# Self-force of a charge sheet on a graded mesh

In a one-dimensional Monte Carlo simulation of carrier transport, each particle is a charge sheet. Its charge is assigned to mesh nodes, Poisson's equation is solved there, and the field is interpolated back to the sheet. On a graded mesh the sheet can then be pushed by its own field. This page derives that force, finds where it points, and gives a node field that removes it.

## Premises and conventions

- The coordinate $x$ increases to the right. The permittivity $\varepsilon$ is uniform. The field is $E=-d\phi/dx$, and a positive force points to the right.
- The sheet carries charge $s$ per area and lies between nodes $i$ and $i+1$, at $x=x_i+wh$ with $0\le w\le 1$. Its cell has width $h=x_{i+1}-x_i$.
- The neighbouring cells have widths $h_L=x_i-x_{i-1}$ and $h_R=x_{i+2}-x_{i+1}$. Both lie inside the mesh.
- Linear weights assign the charges per area
$$q_i=(1-w)s,\qquad q_{i+1}=ws .$$
- The potential is linear within each cell, so each cell has one field value. The discrete Poisson equation at node $j$ is Gauss's law,
$$\varepsilon\,(E_{j+1/2}-E_{j-1/2})=q_j,\qquad E_{j+1/2}=\frac{\phi_j-\phi_{j+1}}{x_{j+1}-x_j}.$$
- The node field is
$$E_j=\frac{\phi_{j-1}-\phi_{j+1}}{x_{j+1}-x_{j-1}} .$$
- The force per area on the sheet uses the same linear weights:
$$f=s\left[(1-w)E_i+wE_{i+1}\right].$$
- The boundaries are open and symmetric: the sheet's own field has opposite values in the first and last cells.

Poisson's equation is linear, so the fields of other sheets, dopants and applied bias add to the sheet's own field. We keep the own field alone; the resulting $f$ is the self-force.

## The value it should have

Consider the sheet as the limit of a thin layer with charge density $\rho$, where $\varepsilon\,dE/dx=\rho$. Let $E_-$ and $E_+$ be the fields to its left and right. The force per area is
$$\int\rho E\,dx=\varepsilon\int E\,\frac{dE}{dx}\,dx=\frac{\varepsilon}{2}\left(E_+^2-E_-^2\right).$$
Symmetric boundaries give $E_+=-E_-$, so the continuum self-force is zero. Any nonzero $f$ found below is therefore an error of the discretisation.

## Step 1: fields in the three cells

The own charge sits on nodes $i$ and $i+1$ alone. Gauss's law at every other node says that the field does not change there. Hence all cells left of node $i$ share one field $E_L$, and all cells right of node $i+1$ share one field $E_R$.

Adding Gauss's law at the two charged nodes gives $E_R-E_L=s/\varepsilon$. The boundary condition gives $E_R=-E_L$. Together,
$$E_L=-\frac{s}{2\varepsilon},\qquad E_R=+\frac{s}{2\varepsilon}.$$
Gauss's law at node $i$ then fixes the field in the sheet's cell:
$$E_M=E_L+\frac{(1-w)s}{\varepsilon}=\frac{s}{2\varepsilon}(1-2w).$$

## Step 2: fields at the two nodes

The potential drop across two adjacent cells is the sum of field times width. Define
$$a=\frac{h}{h+h_L},\qquad b=\frac{h}{h+h_R}.$$
At node $i$,
$$E_i=\frac{h_LE_L+hE_M}{h_L+h}=(1-a)E_L+aE_M=\frac{s}{2\varepsilon}\left[-1+2a(1-w)\right].$$
At node $i+1$,
$$E_{i+1}=\frac{hE_M+h_RE_R}{h+h_R}=bE_M+(1-b)E_R=\frac{s}{2\varepsilon}\left[1-2bw\right].$$

## Step 3: force on the sheet

Insert both node fields into the force:
$$f=\frac{s^2}{2\varepsilon}\left\{(1-w)\left[-1+2a(1-w)\right]+w\left[1-2bw\right]\right\}.$$
Collecting terms gives the result:
$$\boxed{f=\frac{s^2}{2\varepsilon}\left[2w-1+2a(1-w)^2-2bw^2\right]}$$

A second form shows its structure. Since $2w-1=w^2-(1-w)^2$, the bracket equals $(2a-1)(1-w)^2+(1-2b)w^2$. With
$$\delta_L=2a-1=\frac{h-h_L}{h+h_L},\qquad \delta_R=1-2b=\frac{h_R-h}{h_R+h},$$
the self-force is
$$f=\frac{s^2}{2\varepsilon}\,g(w),\qquad g(w)=\delta_L(1-w)^2+\delta_Rw^2 .$$
Each node contributes the square of its charge times the relative jump in cell width at that node.

## What the result says

**When it vanishes.** At the ends of the cell, $g(0)=\delta_L$ and $g(1)=\delta_R$. The force is therefore zero for every $w$ if and only if $h_L=h=h_R$.

**Direction on a monotonic mesh.** If $h_L<h<h_R$, both $\delta$ are positive and $g>0$ throughout the cell. The sheet is pushed towards the coarser cells. Because $f$ contains $s^2$, electrons and holes are pushed the same way.

**A locally coarse cell.** If $h$ exceeds both neighbours, then $\delta_L>0$ and $\delta_R<0$. The force vanishes at
$$w_*=\frac{\sqrt{\delta_L}}{\sqrt{\delta_L}+\sqrt{-\delta_R}}.$$
Here $g'(w)=-2(1-w)\delta_L+2w\delta_R<0$, so the force points towards $w_*$ from both sides. In a locally fine cell both signs reverse, and the force points away from the zero.

A monotonic mesh, a locally coarse cell and a locally fine cell are compared in the plot of $g(w)$, using the same three cell widths in different orders. From left to right, $(h_L,h,h_R)$ is (80, 100, 150) nm on the monotonic mesh, (80, 150, 100) nm for the coarse cell and (100, 80, 150) nm for the fine one. The first curve stays positive, whereas $g$ falls through zero in the coarse cell and rises through zero in the fine cell.

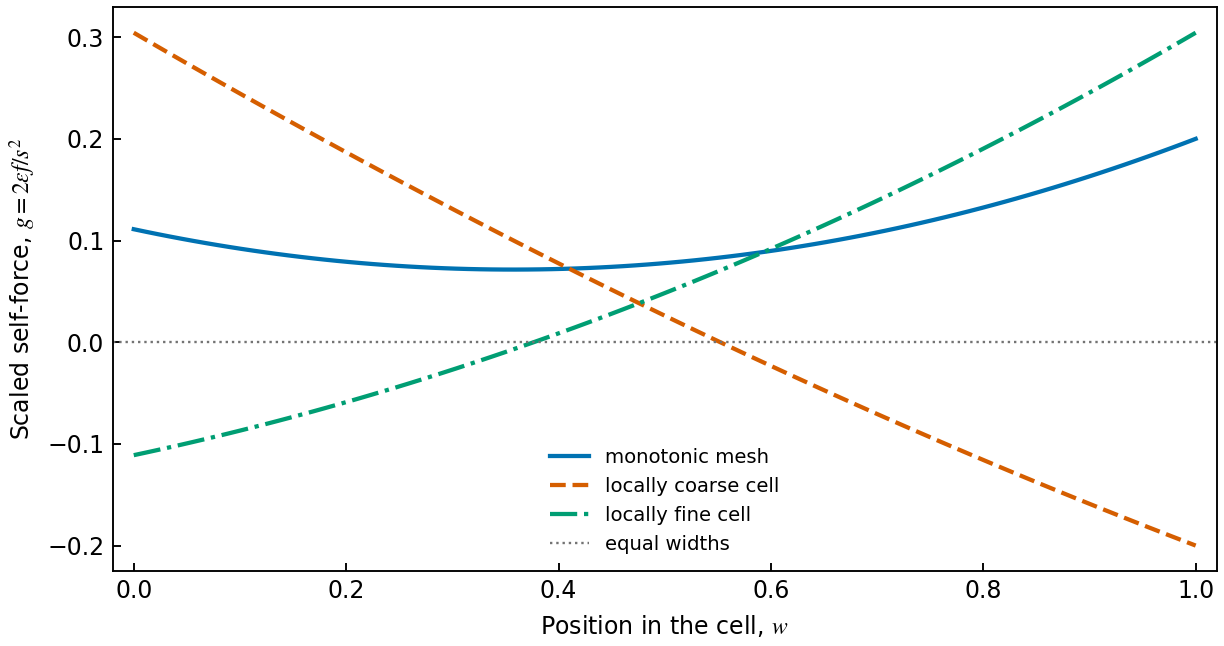

**Average over the cell.** For a uniformly distributed position,
$$\int_0^1g(w)\,dw=\frac{\delta_L+\delta_R}{3}.$$
On a geometric mesh with $h/h_L=h_R/h=r$, both $\delta$ equal $(r-1)/(r+1)$. The average is then $2(r-1)/[3(r+1)]$. For $r\ne1$ it is nonzero, so averaging over positions does not remove the error.

**Other boundary conditions.** Gauss's law still fixes $E_R-E_L=s/\varepsilon$. A different boundary condition can thus change the own field by a uniform $E_0$ alone. Both node formulas return a uniform field unchanged, and the weights sum to one, so the force changes by $sE_0$.

## A node field without self-force

Replace the node field by the arithmetic mean of the two adjacent cell fields:
$$\bar E_j=\frac{E_{j-1/2}+E_{j+1/2}}{2}.$$
In Step 2 this amounts to setting $a=b=1/2$, whatever the widths. The bracket becomes $2w-1+(1-w)^2-w^2=0$, so the self-force vanishes at every position.

The same choice balances the forces among any number of sheets. Let $q_j$ now be the total node charge. Because charge assignment and field interpolation use the same weights, the total force per area is $\sum_jq_j\bar E_j$. Gauss's law turns it into a telescoping sum:
$$\sum_jq_j\bar E_j=\frac{\varepsilon}{2}\sum_j\left(E_{j+1/2}^2-E_{j-1/2}^2\right)=\frac{\varepsilon}{2}\left(E_{\text{last}}^2-E_{\text{first}}^2\right).$$
With symmetric boundaries, $E_{\text{last}}=-E_{\text{first}}$ and the total is zero. This is the discrete counterpart of the continuum argument above.

The original node field differs from this mean. Writing $h_-$ and $h_+$ for the cell widths left and right of node $j$, we have
$$E_j-\bar E_j=\frac{h_+-h_-}{2(h_++h_-)}\left(E_{j+1/2}-E_{j-1/2}\right)=\frac{q_j}{2\varepsilon}\,\frac{h_+-h_-}{h_++h_-}.$$
Multiplying by $q_j$ and summing over the two charged nodes recovers the second form of $f$. The self-force thus comes from the width-weighted average in the node field.

## Numerical illustration: a 4H-SiC drift-region model

Take a model of a 4H-SiC drift region with an assumed relative permittivity of 10. The mesh coarsens to the right, with $h_L=$ 80 nm, $h=$ 100 nm and $h_R=$ 150 nm. The sheet lies at $w=$ 0.3.

The electron density is $n=$ 10¹⁶ cm$^{-3}$, represented by $M=$ 20 equal sheets in the middle cell. Each sheet therefore stands for
$$N_s=\frac{nh}{M}$$
electrons per area, which is 5.00 × 10⁹ cm$^{-2}$. Its charge per area is $s=-eN_s$, where $e$ is the elementary charge.

**From the formula.** The width jumps are $\delta_L=$ 0.111 and $\delta_R=$ 0.200, so $g=$ 0.0724. The self-force per area is $f=$ 0.0263 N/m². Dividing by $N_s$ gives the force per electron; dividing that by $e$ expresses it as the magnitude of an equivalent field, 32.8 V/cm. The push is to the right, towards the coarser cell.

**From the node potentials.** The cell fields of Step 1 follow from
$$\phi_j=-\frac{s}{2\varepsilon}\left[(1-w)|x_j-x_i|+w|x_j-x_{i+1}|\right],$$
because each term has a slope that is opposite on its two sides and jumps by the required amount at its own node. The values are:

| Node | Potential (mV) |
|---|---|
| $i-1$ | 4.98 |
| $i$ | 1.36 |
| $i+1$ | 3.17 |
| $i+2$ | 9.95 |

The node fields are $E_i=$ 101 V/cm and $E_{i+1}=$ −344 V/cm. Their weighted sum at the sheet is −32.8 V/cm. Multiplied by the negative charge $s$, it gives the same positive force as the formula.

**Work across the cell.** Integrating the force per electron from node $i$ to node $i+1$ gives
$$W=\frac{h}{N_s}\,\frac{s^2}{2\varepsilon}\,\frac{\delta_L+\delta_R}{3}=\frac{e^2nh^2}{2\varepsilon M}\,\frac{\delta_L+\delta_R}{3},$$
which is 0.469 meV per electron in this model. At fixed density and mesh, $W$ is proportional to $1/M$: doubling the number of sheets halves this spurious work. Using $\bar E_j$ makes it zero for any $M$.